\section*{Ohmic drop at a microdisk: the steady-state assumption}

\subsection*{Statement}

A flat disk of radius $a$ lies in an infinite insulating plane and reduces a metal ion of bulk concentration $c_b$ at its limiting current. The counter electrode is infinitely far away. At steady state the current $I_{\mathrm{ss}}=4nFDc_b a$ and the solution resistance $1/(4\kappa a)$ give the ohmic drop
\begin{equation}
U_{\mathrm{ss}}=\frac{nFDc_b}{\kappa},
\label{eq:steady}
\end{equation}
which does not contain $a$. Here $n$ is the number of electrons per ion, $F$ the Faraday constant, $D$ the diffusion coefficient of the ion and $\kappa$ the conductivity of the solution.

The assumption examined here is that the concentration field is steady. It is dropped as follows: the concentration is $c_b$ everywhere until time $t=0$, when the surface concentration is set to zero and held there. For $Dt\gg a^2$ the drop is then
\begin{equation}
U(t)=\frac{nFDc_b}{\kappa}\left[1+\epsilon_1+\epsilon_3
+O\!\left(\left(\frac{a^2}{Dt}\right)^{5/2}\right)\right],
\label{eq:result}
\end{equation}
\begin{equation}
\epsilon_1=\frac{2}{\pi^{3/2}}\frac{a}{\sqrt{Dt}},\qquad
\epsilon_3=\frac{4}{\pi^{3/2}}\left(\frac19-\frac1{\pi^2}\right)
\left(\frac{a^2}{Dt}\right)^{3/2}.
\label{eq:eps}
\end{equation}
The first correction $\epsilon_1$ is positive and proportional to the radius. At a fixed time the larger of two disks therefore has the larger drop, and the independence of size is reached in the limit $Dt/a^2\to\infty$.

The other premises are kept:
\begin{itemize}
\item The ion moves by diffusion alone, with constant $D$.
\item The current in the solution obeys Ohm's law with uniform $\kappa$.
\item Charging of the double layer is left out.
\item The deposit leaves the surface a flat disk of radius $a$.
\end{itemize}
Cathodic current is counted positive. The local drop is the solution potential at infinity minus that at a point of the disk surface, and $U$ is its mean over the disk with the weight defined in the proof. Through the order of $\epsilon_1$ the local drop is the same at every point of the disk.

\subsection*{Size of the correction for a lead bath}

A Pt disk of diameter 25 $\mu$m, so that $a=$ 12.5 $\mu$m, reduces Pb(II) with $n=2$ from a bath with $c_b=$ 10 mol\,m$^{-3}$. The supporting electrolyte is HClO$_4$ at 500 mol\,m$^{-3}$, which is 50 times the lead concentration. The model takes the assumed values $D=$ 1000 $\mu$m$^2$\,s$^{-1}$ and $\kappa=$ 20 S\,m$^{-1}$. The numbers below are results of this model.

Equation \eqref{eq:steady} gives $U_{\mathrm{ss}}=$ 0.0965 mV. The corrections at three times after the step are:

\begin{center}
\begin{tabular}{cccc}
$t$ / s & $100\,\epsilon_1$ & $100\,\epsilon_3$ & $U$ / mV\\
\hline
1 & 14.2 & 0.0434 & 0.110\\
4 & 7.10 & 0.00543 & 0.103\\
16 & 3.55 & 6.79 × 10⁻⁴ & 0.0999
\end{tabular}
\end{center}

The last column contains both corrections. At 1 s the first correction exceeds one tenth of the steady drop, and $\epsilon_3$ is less than one hundredth of $\epsilon_1$. Since $\epsilon_3/\epsilon_1$ falls as $1/t$, this second statement holds at the later times too.

The drop rises with the radius at each of the three times, and the rise is less steep at the later ones. The curves show $U$ with both corrections against $a$ at 1, 4 and 16 s after the step, and the horizontal line is $U_{\mathrm{ss}}$. Held fixed are $c_b=$ 10 mol\,m$^{-3}$, $D=$ 1000 $\mu$m$^2$\,s$^{-1}$ and $\kappa=$ 20 S\,m$^{-1}$, with $n=2$.

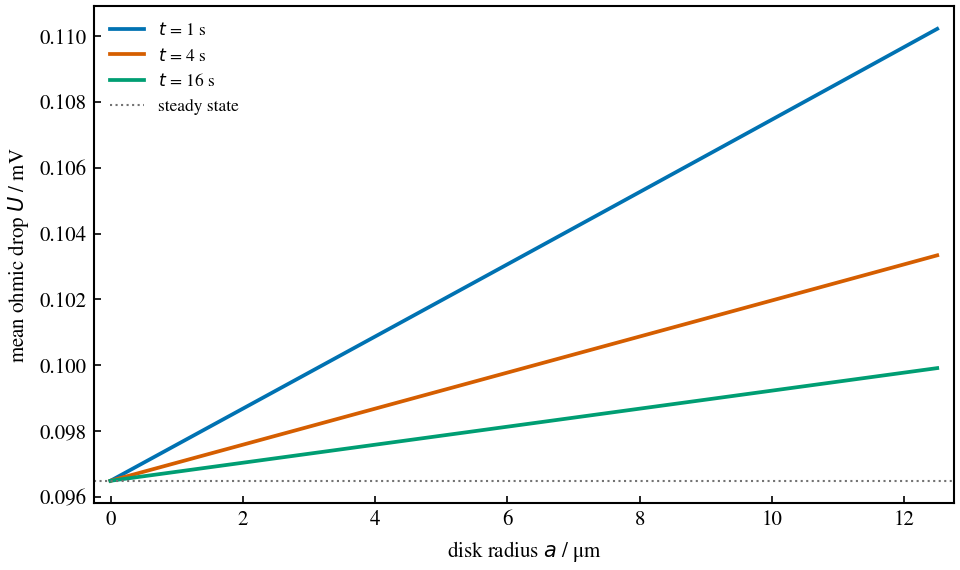

Setting $\epsilon_1$ equal to a chosen fraction $f$ gives the waiting time
\begin{equation}
t_f=\frac{4a^2}{\pi^3Df^2}.
\label{eq:wait}
\end{equation}
For a first correction of 5\% it is 8.06 s. The waiting time grows as the square of the radius, so a disk of twice the radius needs four times as long.

\subsection*{Where the assumption enters}

The resistance $1/(4\kappa a)$ does not need a steady concentration field. With uniform $\kappa$ and no charge accumulating in the solution, the potential obeys Laplace's equation at each instant.

The current $4nFDc_ba$ does need it. The concentration obeys $\partial c/\partial t=D\nabla^2c$, which becomes Laplace's equation when the time derivative is zero. Diffusion and conduction then pose the same boundary-value problem on the same disk. The current is proportional to $a$, the resistance to $1/a$, and the radius cancels. The time derivative brings in a second length, $\sqrt{Dt}$, and the ratio $a/\sqrt{Dt}$ remains in the product.

\subsection*{Proof}

\paragraph{The steady disk.} Let $R$ be the distance between two points of the disk, and define the operator
\begin{equation}
(K_0\sigma)(\mathbf r)=\int_{\mathrm{disk}}\frac{\sigma(\mathbf r')}{2\pi R}\,dA',
\qquad R=|\mathbf r-\mathbf r'|.
\end{equation}
The density
\begin{equation}
\sigma_0(\rho)=\frac{2}{\pi\sqrt{a^2-\rho^2}}
\label{eq:sigma0}
\end{equation}
satisfies $K_0\sigma_0=1$ on the whole disk. To see this, use polar coordinates centred on the point $\mathbf r$. The area element $R\,dR\,d\psi$ cancels the factor $1/R$. Opposite directions $\psi$ and $\psi+\pi$ together make a full chord of half-length $b$. With $y$ measured from the middle of the chord, $a^2-\rho^2=b^2-y^2$, and
\begin{equation}
\int_{-b}^{b}\frac{dy}{\sqrt{b^2-y^2}}=\pi
\label{eq:chord}
\end{equation}
for every chord. Hence $K_0\sigma_0=(2\pi)^{-1}\int_0^\pi(2/\pi)\,\pi\,d\psi=1$. The integral of $\sigma_0$ over the disk is $4a$.

\paragraph{The ohmic drop.} A cathodic current density $i$ on the disk produces the local drop $K_0i/\kappa$. Take its mean with weight $\sigma_0/(4a)$. The kernel of $K_0$ is symmetric, so
\begin{equation}
U=\frac{1}{4a\kappa}\int\sigma_0\,K_0i\,dA
=\frac{1}{4a\kappa}\int i\,K_0\sigma_0\,dA=\frac{I}{4\kappa a}.
\label{eq:drop}
\end{equation}
This holds for any distribution $i$ with total current $I$. It remains to find $I(t)$.

\paragraph{The transient as an integral equation.} Let $w=1-c/c_b$, let $s$ be the Laplace variable, and put $q=\sqrt{s/D}$ with positive real part. The function $v=s\int_0^\infty w\,e^{-st}dt$ obeys $\nabla^2v=q^2v$. It equals 1 on the disk, has zero normal derivative on the insulator and vanishes at infinity. With $\sigma=-\partial v/\partial z$ on the disk, where $z$ points into the solution, the condition on the disk is
\begin{equation}
K_q\sigma=\int_{\mathrm{disk}}\frac{e^{-qR}}{2\pi R}\,\sigma(\mathbf r')\,dA'=1.
\label{eq:Kq}
\end{equation}
Let $\Sigma=\int\sigma\,dA$. The transform of the current is $nFDc_b\Sigma/s$.

\paragraph{First order in $q$.} Since $e^{-qR}/R=1/R-q+O(q^2)$, equation \eqref{eq:Kq} becomes
\begin{equation}
K_0\sigma=1+\frac{q\Sigma}{2\pi}+O(q^2).
\label{eq:first}
\end{equation}
The right-hand side is constant over the disk through first order. As $K_0$ is positive definite, its solution is unique, and $\sigma=(1+q\Sigma/2\pi)\sigma_0+O(q^2)$. Integration over the disk, with $\Sigma=4a$ inserted in the small term, gives
\begin{equation}
\Sigma=4a\left[1+\frac{2aq}{\pi}+O(a^2q^2)\right].
\label{eq:Sigma1}
\end{equation}
The first correction rescales the flux and leaves its distribution unchanged.

\paragraph{Third order in $q$.} Write $\sigma=(\Sigma/4a)\sigma_0+\delta$. Then $\int\delta\,dA=0$ and $\delta=O(q^2)$. Multiply \eqref{eq:Kq} by $\sigma_0$ and integrate:
\begin{equation}
4a=\frac{\Sigma}{4a}\int\sigma_0K_q\sigma_0\,dA+\int\delta\,K_q\sigma_0\,dA.
\end{equation}
Here $K_q\sigma_0$ is a constant plus $O(q^2)$. The constant drops out against $\delta$, so the last integral is of order $q^4$. With $x=aq$,
\begin{equation}
\frac{\Sigma}{4a}=\frac1{G(x)}+O(x^4),\qquad
G=\frac{2a}{\pi}\left\langle\frac{e^{-qR}}{R}\right\rangle .
\end{equation}
The brackets denote the mean over two independent points, each with probability density $\sigma_0/(4a)$. Three means are needed.
\begin{itemize}
\item From $K_0\sigma_0=1$ follows $\langle1/R\rangle=\pi/(2a)$.
\item By \eqref{eq:chord} the projection of the density on any diameter is uniform, with value $1/(2a)$. Two such projected points are on average $2a/3$ apart. The direction of $\mathbf r-\mathbf r'$ is isotropic in the plane, so this distance is $(2/\pi)\langle R\rangle$, and $\langle R\rangle=\pi a/3$.
\item The mean of $\rho^2$ is $2a^2/3$, and hence $\langle R^2\rangle=4a^2/3$.
\end{itemize}
Expansion of the exponential gives
\begin{equation}
G=1-\frac{2x}{\pi}+\frac{x^2}{3}-\frac{4x^3}{9\pi}+O(x^4).
\label{eq:G}
\end{equation}
In $1/G$ the coefficient of $x$ is $2/\pi$, in agreement with \eqref{eq:Sigma1}. The coefficient of $x^3$ is
\begin{equation}
\frac{4}{9\pi}-\frac{4}{3\pi}+\frac{8}{\pi^3}
=-\frac8\pi\left(\frac19-\frac1{\pi^2}\right).
\label{eq:g3}
\end{equation}

\paragraph{Return to time.} The transform $\Sigma/s$ is analytic away from the negative real $s$ axis, and near $s=0$ it is a power series in $q$ divided by $s$. Its behaviour at this branch point fixes the expansion for large $t$ by Watson's lemma. Term by term,
\begin{equation}
\frac{q^m}{s}\;\longrightarrow\;\frac{(Dt)^{-m/2}}{\Gamma(1-m/2)}.
\end{equation}
For $m=2,4,\ldots$ the right-hand side is zero. For $m=1$ and $m=3$ the gamma functions are $\Gamma(1/2)=\sqrt\pi$ and $\Gamma(-1/2)=-2\sqrt\pi$. With the coefficients $2/\pi$ and \eqref{eq:g3} this yields
\begin{equation}
I(t)=4nFDc_ba\left[1+\epsilon_1+\epsilon_3
+O\!\left(\left(\frac{a^2}{Dt}\right)^{5/2}\right)\right].
\end{equation}
Division by $4\kappa a$, according to \eqref{eq:drop}, gives \eqref{eq:result}.

\paragraph{Uniformity over the disk.} The part $\delta$ begins with a term in $q^2$, which contributes nothing at large $t$. Its first contribution comes from $q^3$ and is of order $t^{-3/2}$. Through order $t^{-1/2}$ the current density is therefore proportional to $\sigma_0$, and $K_0\sigma_0=1$ makes the local drop equal to $U$ at each point of the disk.